# Ferroaxial coupling: polarisation from magnetic helicity

A spin screw can polarise a crystal along the screw axis if the lattice has a macroscopic axial vector $\mathbf A$. This page derives the effect for a model of RbFe(MoO$_4$)$_2$ below 3.8 K. It begins with a wrong derivation, which mistakes the scalar helicity for the vector of the spin-current formula.

## Model and conventions

The lattice, the spin order and the coefficients below are premises of the model.

- **Lattice.** The crystal class is $\bar 3$, with its threefold axis along $\hat{\mathbf z}$. Triangular layers of magnetic ions are stacked directly above each other. The axial vector is $\mathbf A=A\hat{\mathbf z}$, with $A=\pm1$ in the two ferroaxial domains.
- **Spins.** $\mathbf s_i$ is the thermal average of the spin at site $i$ divided by its full length. With $\mathbf e_1,\mathbf e_2$ orthonormal and $\mathbf n=\mathbf e_1\times\mathbf e_2$,

$$\mathbf s(\mathbf r)=m\,[\mathbf e_1\cos(\mathbf Q\cdot\mathbf r)+\mathbf e_2\sin(\mathbf Q\cdot\mathbf r)].$$

- **Phases.** The phase advances by $2\pi/3$ (modulo $2\pi$) along each of three in-layer bonds, whose directions are 120° apart. It advances by $2\pi q$ from one layer to the next.
- **Proper screw.** The spins rotate in the plane perpendicular to the stacking axis, so $\mathbf n=\hat{\mathbf z}$.

Let $\hat{\mathbf r}_{ij}$ be the unit vector from $i$ to $j$. Each bond is counted once, which gives three in-layer bonds and one interlayer bond per ion. For $N$ ions, two different quantities can be formed:

$$\sigma=\frac1N\sum_{\langle ij\rangle}\hat{\mathbf r}_{ij}\cdot(\mathbf s_i\times\mathbf s_j),\qquad
\mathbf V=\frac1N\sum_{\langle ij\rangle}\hat{\mathbf r}_{ij}\times(\mathbf s_i\times\mathbf s_j).$$

The first is the helicity, a scalar under rotations. The second is the vector that enters the spin-current formula.

## Wrong attempt

**This derivation is wrong, and so is its answer.**

1. At zero macroscopic field, the free-energy density for polarisation $\mathbf P$ along the axis is
$$f=\frac{P^2}{2\varepsilon_0\chi}-\gamma\,\sigma\,\mathbf A\cdot\mathbf P .$$
2. The helicity measures how strongly the spins twist, so it is the length of the spin-current vector: $\sigma=|\mathbf V|$.
3. In a proper screw, $\mathbf s_i\times\mathbf s_j$ is parallel to $\hat{\mathbf z}$. The interlayer bonds give $\hat{\mathbf z}\times\hat{\mathbf z}=0$, and the in-layer contributions cancel by threefold symmetry. Hence $\mathbf V=0$.
4. Minimising $f$ gives $\mathbf P=0$: the screw does not polarise the crystal.

## The symptom

Test the attempt on a spiral whose normal $\mathbf n$ is tilted by an angle $\theta$ from $\hat{\mathbf z}$, with $0<\theta<90^\circ$ and $\sin 2\pi q\neq0$. Then $|\mathbf V|>0$, and the attempt predicts

$$\mathbf P_{\text{wrong}}=\varepsilon_0\chi\gamma\,|\mathbf V|\,\mathbf A .$$

Now invert the whole crystal through a lattice site. Spins are axial vectors, so they keep their directions while their positions are reversed. This changes $\mathbf V$ to $-\mathbf V$ and leaves both $|\mathbf V|$ and $\mathbf A$ unchanged. The formula therefore assigns the same polarisation to the spiral and to its inverted image. Yet $\mathbf P$ is a polar vector and must reverse. A nonzero prediction that fails to reverse contradicts the symmetry of the lattice.

## The faulty line

The fault is in step 2. Its replacement of $\sigma$ by $|\mathbf V|$ discards the sign that distinguishes a left-handed spiral from a right-handed one. It also exchanges a dot product for a cross product. For a proper screw, the dot product keeps the interlayer twist and the cross product removes it.

## Mended derivation

**Which crystals have $\mathbf A$?** Inversion leaves an axial vector unchanged. A centrosymmetric class consists of a group of proper rotations together with their products with inversion. An axial vector survives if all the rotations are about its own direction. The rotation groups are then 1, 2, 3, 4 and 6, and the centrosymmetric classes are $\bar1$, $2/m$, $\bar3$, $4/m$ and $6/m$.

**Is the coupling allowed?** The signs under two improper operations are:

| Quantity | Inversion | Mirror containing $\hat{\mathbf z}$ |
|---|---:|---:|
| $\sigma$ | $-$ | $-$ |
| $A$ | $+$ | $-$ |
| $P_z$ | $-$ | $+$ |
| $\sigma\,\mathbf A\cdot\mathbf P$ | $+$ | $+$ |
| $\lvert\mathbf V\rvert\,\mathbf A\cdot\mathbf P$ | $-$ | $-$ |

The mirror is not an operation of class $\bar3$; it maps one ferroaxial domain to the other. Time reversal changes the sign of both spins in each product, so $\sigma$ is even under it, as are $\mathbf A$ and $\mathbf P$. The invariant is thus $\sigma\,\mathbf A\cdot\mathbf P$.

**What is the helicity?** For any bond of the spiral,

$$\mathbf s_i\times\mathbf s_j=m^2\,\mathbf n\,\sin(\mathbf Q\cdot\mathbf r_{ij}).$$

The three in-layer bonds have equal sines, and their unit vectors add to zero. Their contributions to both $\sigma$ and $\mathbf V$ cancel for every $\mathbf n$. The interlayer bond leaves

$$\sigma=m^2\sin(2\pi q)\cos\theta,\qquad
\mathbf V=m^2\sin(2\pi q)\,\hat{\mathbf z}\times\mathbf n .$$

For the proper screw, $\theta=0$, so $\sigma=m^2\sin(2\pi q)$ while $\mathbf V=0$.

**What is the polarisation?** The model retains the coupling in step 1 and sets other magnetoelectric couplings to zero. Setting $\partial f/\partial P_z=0$ gives

$$\boxed{\mathbf P=\varepsilon_0\chi\gamma\,\sigma\,\mathbf A
=\varepsilon_0\chi\gamma\,m^2\sin(2\pi q)\,\mathbf A}$$

Here $\chi>0$ is the dimensionless susceptibility along the axis, and $\gamma$ has the unit of an electric field. Reversing either the helicity or the ferroaxial domain reverses $\mathbf P$; reversing both leaves it unchanged.

**Where does the spin-current vector belong?** The product $\mathbf V\cdot\mathbf P$ is a separate invariant, because both vectors are polar and even under time reversal. It needs no $\mathbf A$. It gives the proper screw no polarisation, since $\mathbf V=0$ there.

## Size of the error

The model takes an assumed mean-field law $m^2=1-T/T_N$ with $T_N=$ 3.8 K. The assumed parameters are $q=$ 0.45, $\chi=$ 5 and $\gamma=$ 10⁶ V/m. For $A=+1$:

| $T$ (K) | $\sigma$ | Correct $P_z$ (C/m²) | Wrong $P_z$ (C/m²) |
|---:|---:|---:|---:|
| 1 | 0.228 | 1.01 × 10⁻⁵ | 0 |
| 2 | 0.146 | 6.48 × 10⁻⁶ | 0 |
| 3 | 0.0651 | 2.88 × 10⁻⁶ | 0 |

The wrong answer misses the whole polarisation at each temperature: its relative error is $-100\%$.

How does the error change when the spiral normal is tilted away from the axis? The plot shows the correct and the wrong $P_z$ against $\theta$ for $A=+1$ at 2 K, with $q=$ 0.45, $\chi=$ 5 and $\gamma=$ 10⁶ V/m held fixed. The correct polarisation is largest for the proper screw, vanishes when $\mathbf n$ lies in the layers and then reverses, whereas the wrong one peaks where the correct one vanishes and never changes sign.

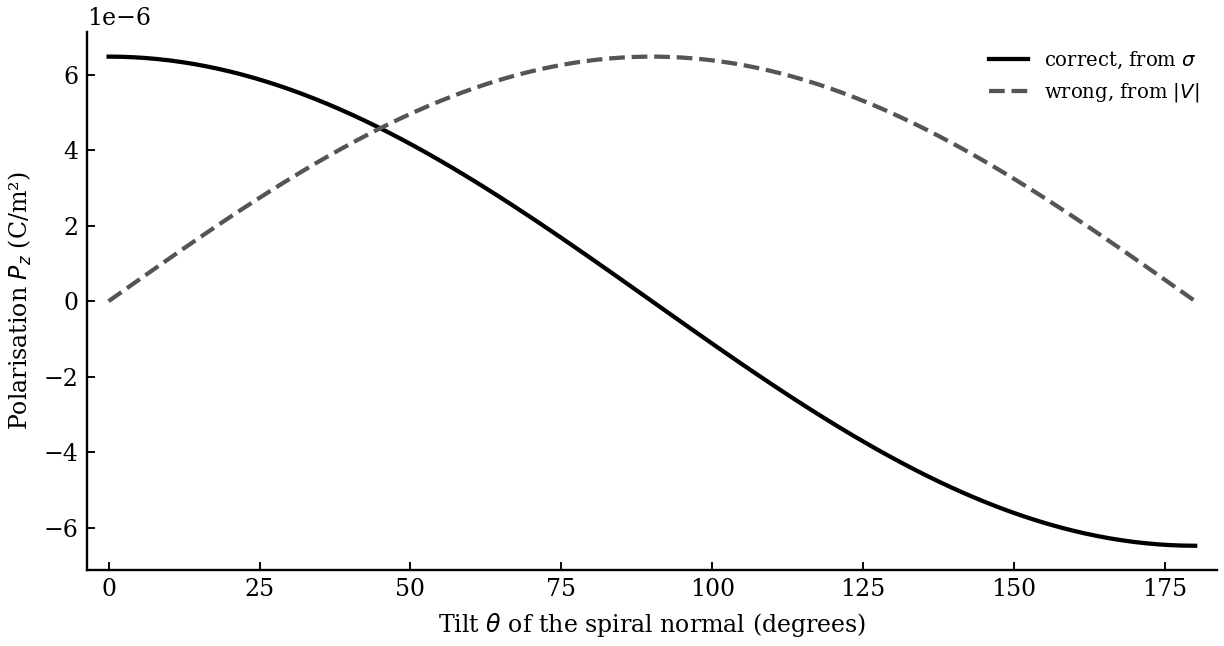

The loss also appears in a switching calculation. Reversing the helicity at fixed $\mathbf A$ changes the polarisation by $2|P_z|$ in magnitude. With electrodes of area 0.1 cm² perpendicular to the axis, the transferred charge at 2 K is 1.30 × 10⁻¹⁰ C. The wrong attempt predicts zero.

## The same symmetry in optics

Above $T_N$ the model has $\sigma=0$, and inversion forbids optical rotation at zero electric field. Let $\rho$ be the rotation per unit length for light travelling along $\hat{\mathbf z}$. It changes sign under inversion and under a mirror containing $\hat{\mathbf z}$. So does $\mathbf A\cdot\mathbf E$, which allows

$$\rho=\beta\,\mathbf A\cdot\mathbf E .$$

A field along $\mathbf A$ can therefore induce optical rotation linear in $E$, with opposite signs in the two ferroaxial domains. Symmetry permits the coefficient $\beta$ but does not fix its value.